Independent electrons in a model chain, with potential $2V_1\cos(2\pi x/a)$, fill one band $E(k)$. As $k$ changes, the filled state mixes with empty ones. Per unit $k^2$, $g(k)$ sums the squared mixing amplitudes; $F(k)$ weights each by its transition energy. In atomic units, $F=(1-E'')/2$.

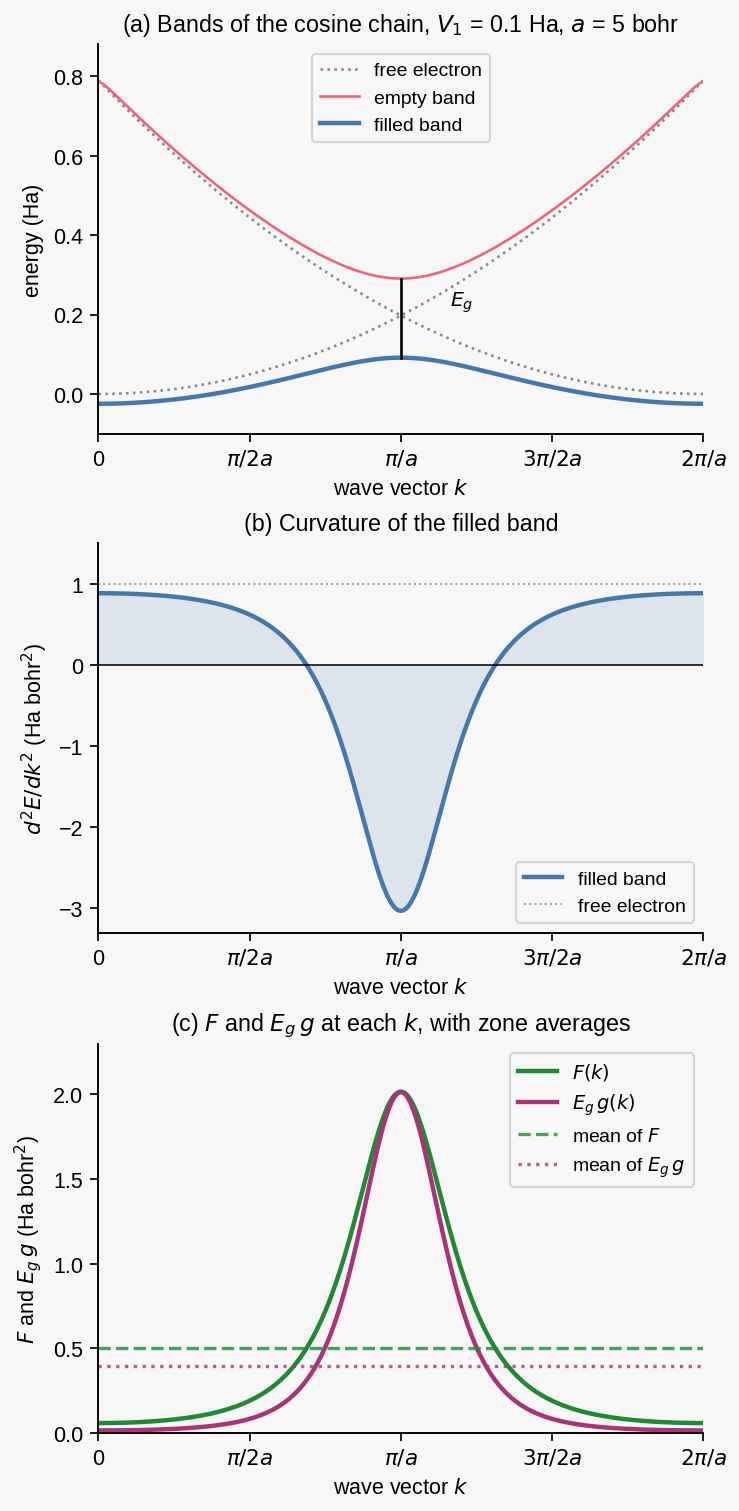

**1. In (b), which shaded area is larger: above zero or below?**

They are equal. Integrated curvature is the change in slope, and the blue band in (a) is flat at both ends.

**2. What does that fix in (c)?**

The mean of $F$: with $E''$ averaging to zero, it is $1/2$ for any $V_1$. Green therefore crosses its dashed line exactly where the curve in (b) crosses zero.

**3. Why do green and magenta nearly meet at the centre but part on the flanks?**

At $\pi/a$, nearly all mixing is with the red band, at cost $E_g$. On the flanks, the bands in (a) lie farther apart. No transition costs less than $E_g$, so magenta cannot rise above green.

**4. How far can the electrons spread?**

The mean of $g$ is their position variance per electron. Dividing the dotted line's height by the gap in (a) gives about $0.4/0.2=2$ bohr². The dashed line sets the ceiling: $0.5/0.2=2.5$ bohr², found from the gap alone.